# Finite program steps in noisy-verify termination

**Statement.** A cell is programmed in equal steps $V_s$ and verified after each step with Gaussian noise of standard deviation $s$. In the fine-step law its stopping threshold $v$ has the density

$$f_0(v)=h(v)\,e^{-H(v)},\qquad h(v)=\frac{1}{V_s}\,\Phi\!\left(\frac{v-PV}{s}\right),\qquad H(v)=\int_{-\infty}^{v}h\,dw .$$

Here $PV$ is the verify level and $\Phi$ the standard normal distribution function. The assumption examined is that the steps are fine enough to turn the sequence of verifies into a continuous hazard. When it is dropped, the first correction lowers the mean stopping threshold by

$$\Delta=\frac{V_s}{2}\,J,\qquad J=\int_{-\infty}^{\infty}K\,e^{-H}\,dv,\qquad K(v)=\int_{-\infty}^{v}h^2\,dw,\qquad 0<J<1 .$$

The correction is therefore downward and smaller than half a step. For 20 mV steps and 80 mV noise it is −5.94 mV, added to a continuum mean of −48.2 mV relative to $PV$.

## Premises

- Each pulse raises the true threshold by exactly $V_s$.
- Noise values in successive verifies are independent. A cell at $v$ passes with probability $p(v)=\Phi((v-PV)/s)=V_s h(v)$ and then receives no further pulse.
- Programming starts far below $PV$, which is represented by a start at $-\infty$. The position of the ladder of thresholds is uniformly distributed over one step.

The stopping threshold is the true threshold, without the noise of the last reading.

## Where the assumption enters

A cell stops at $v$ if it passes there and has failed at $v-V_s$, $v-2V_s$, and so on. Averaging over the uniform ladder position gives the density for any step size:

$$f(v)=h(v)\prod_{j=1}^{\infty}\left[1-V_s h(v-jV_s)\right].$$

The fine-step law follows from two replacements in the logarithm of the product: $\ln(1-p)$ becomes $-p$, and the sum over verifies becomes an integral. Both discard terms of the same order, so they have to be corrected together.

## Proof of the correction

Count powers of $V_s$ with the function $h$ held fixed, and insert the actual $h$ at the end. The logarithm expands as

$$\ln\prod_{j\ge1}[\ldots]=-V_s\sum_{j\ge1}h(v-jV_s)-\frac{V_s^2}{2}\sum_{j\ge1}h^2(v-jV_s)+O(V_s^2).$$

The Euler–Maclaurin formula gives

$$V_s\sum_{j\ge1}h(v-jV_s)=H(v)-\frac{V_s}{2}h(v)+O(V_s^2),$$

$$V_s\sum_{j\ge1}h^2(v-jV_s)=K(v)+O(V_s).$$

Hence

$$f=h\,e^{-H}\left[1+\frac{V_s}{2}(h-K)\right]+O(V_s^2).$$

Since $H'=h$ and $K'=h^2$, the correction is a total derivative:

$$f_1=\frac{V_s}{2}\,(h^2-hK)\,e^{-H}=\frac{V_s}{2}\,\frac{d}{dv}\left(K e^{-H}\right).$$

$K e^{-H}$ vanishes at both ends, so $f_1$ integrates to zero and the normalisation is kept. Multiplying by $v$ and integrating by parts gives the change of the mean,

$$\int v f_1\,dv=-\frac{V_s}{2}\int K e^{-H}\,dv=-\Delta .$$

**Bound.** Exchanging the order of integration,

$$J=\int h^2(w)\left[\int_w^\infty e^{-H(v)}dv\right]dw .$$

Because $h$ increases, $H(v)>H(w)+h(w)(v-w)$ for $v>w$. The inner integral is thus smaller than $e^{-H(w)}/h(w)$, and $J<\int h e^{-H}dw=1$. All factors are positive, so $J>0$.

**Check with a constant hazard.** Let $p$ be constant above some level and zero below it. The first verify above that level lies on average $V_s/2$ above it, and the geometric series gives a mean stopping distance $V_s/p-V_s/2$. The continuum law gives $V_s/p$. The difference is half a step, in agreement with $J=1$ for constant $h$.

## Evaluation for Gaussian noise

With $u=(v-PV)/s$ and the normal density $\varphi(u)$, both integrals are elementary in $\Phi$ and $\varphi$:

$$H=\frac{s}{V_s}\left[\varphi(u)+u\Phi(u)\right],$$

$$K=\frac{s}{V_s^2}\left[u\Phi^2(u)+2\varphi(u)\Phi(u)-\frac{\Phi(\sqrt2\,u)}{\sqrt\pi}\right].$$

Differentiation with respect to $v$ returns $h$ and $h^2$, and both expressions vanish as $u\to-\infty$.

## Size in a cycled cell

Take a model cycled cell of 16 nm size with $V_s=$ 20 mV and $s=$ 80 mV. The cell size does not enter the formulas once $V_s$ and $s$ are given. The integral is $J=$ 0.594.

| Mean stopping threshold relative to $PV$ | Value (mV) |
|---|---|
| Fine-step law | −48.2 |
| First correction, $-\Delta$ | −5.94 |
| Fine-step law with first correction | −54.1 |
| Full product | −54.1 |

The correction deepens the mean early stop by 12.3 percent. It reproduces the difference between the full product and the fine-step law to within a tenth of that difference.

The plot below shows the density of the stopping threshold for $V_s=$ 20 mV and $s=$ 80 mV in the fine-step law, with the first correction, and from the full product. Finite steps raise the density on the lower flank and reduce it on the upper one, which moves the mean down. The corrected density lies close to the full product around the peak and falls somewhat less steeply at the start of the upper flank.

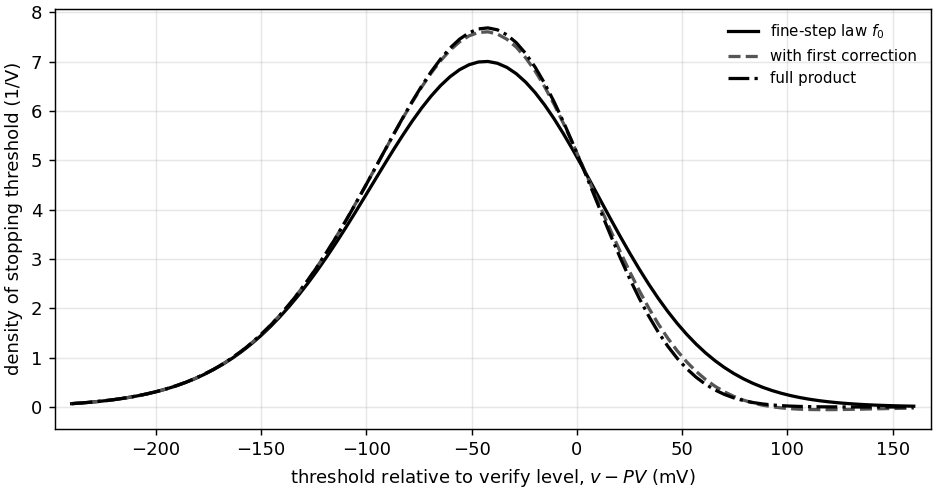

The corrected density has a narrower range of use than the corrected mean. At $v=PV+\tfrac32 s$ the bracket $1+\tfrac{V_s}{2}(h-K)$ equals −0.520. A negative bracket cannot belong to a probability density, so the upper tail in this setting requires the full product. The fine-step law places a fraction 0.00220 of the cells above that level.

## The limit of very fine steps

Define $x$ by $H(PV-xs)=1$. As $V_s/s\to0$, $x$ grows without bound. The Gaussian tail gives $\varphi(x)-x\Phi(-x)\sim\varphi(x)/x^2$, so the condition $H=1$ becomes

$$\frac{x^2}{2}+2\ln x+\ln\sqrt{2\pi}=\ln\frac{s}{V_s}+o(1),\qquad x\sim\sqrt{2\ln(s/V_s)} .$$

This is the leading depth of the early stop in units of $s$. Write $v=PV-xs+ys/x$. At fixed $y$ the same tail form gives

$$H\to e^{y},\qquad h\sim\frac{x}{s}\,e^{y},\qquad K\sim\frac{x}{2s}\,e^{2y}.$$

Since $h$ increases, $K\le hH$. The tails of $J$ are therefore bounded by those of $\int He^{-H}dH$, and the limit may be taken under the integral:

$$J\to\frac12\int_0^\infty H e^{-H}\,dH=\frac12,\qquad \Delta\sim\frac{V_s}{4}.$$

The ratio of $\Delta$ to the depth $xs$ tends to zero, so finite steps leave the leading logarithmic law unchanged.

At the step and noise of the cell above, the leading form $s\sqrt{2\ln(s/V_s)}$ gives 133 mV, more than twice the depth obtained from the full product. There the mean has to be taken from the integrals, with $\Delta$ included.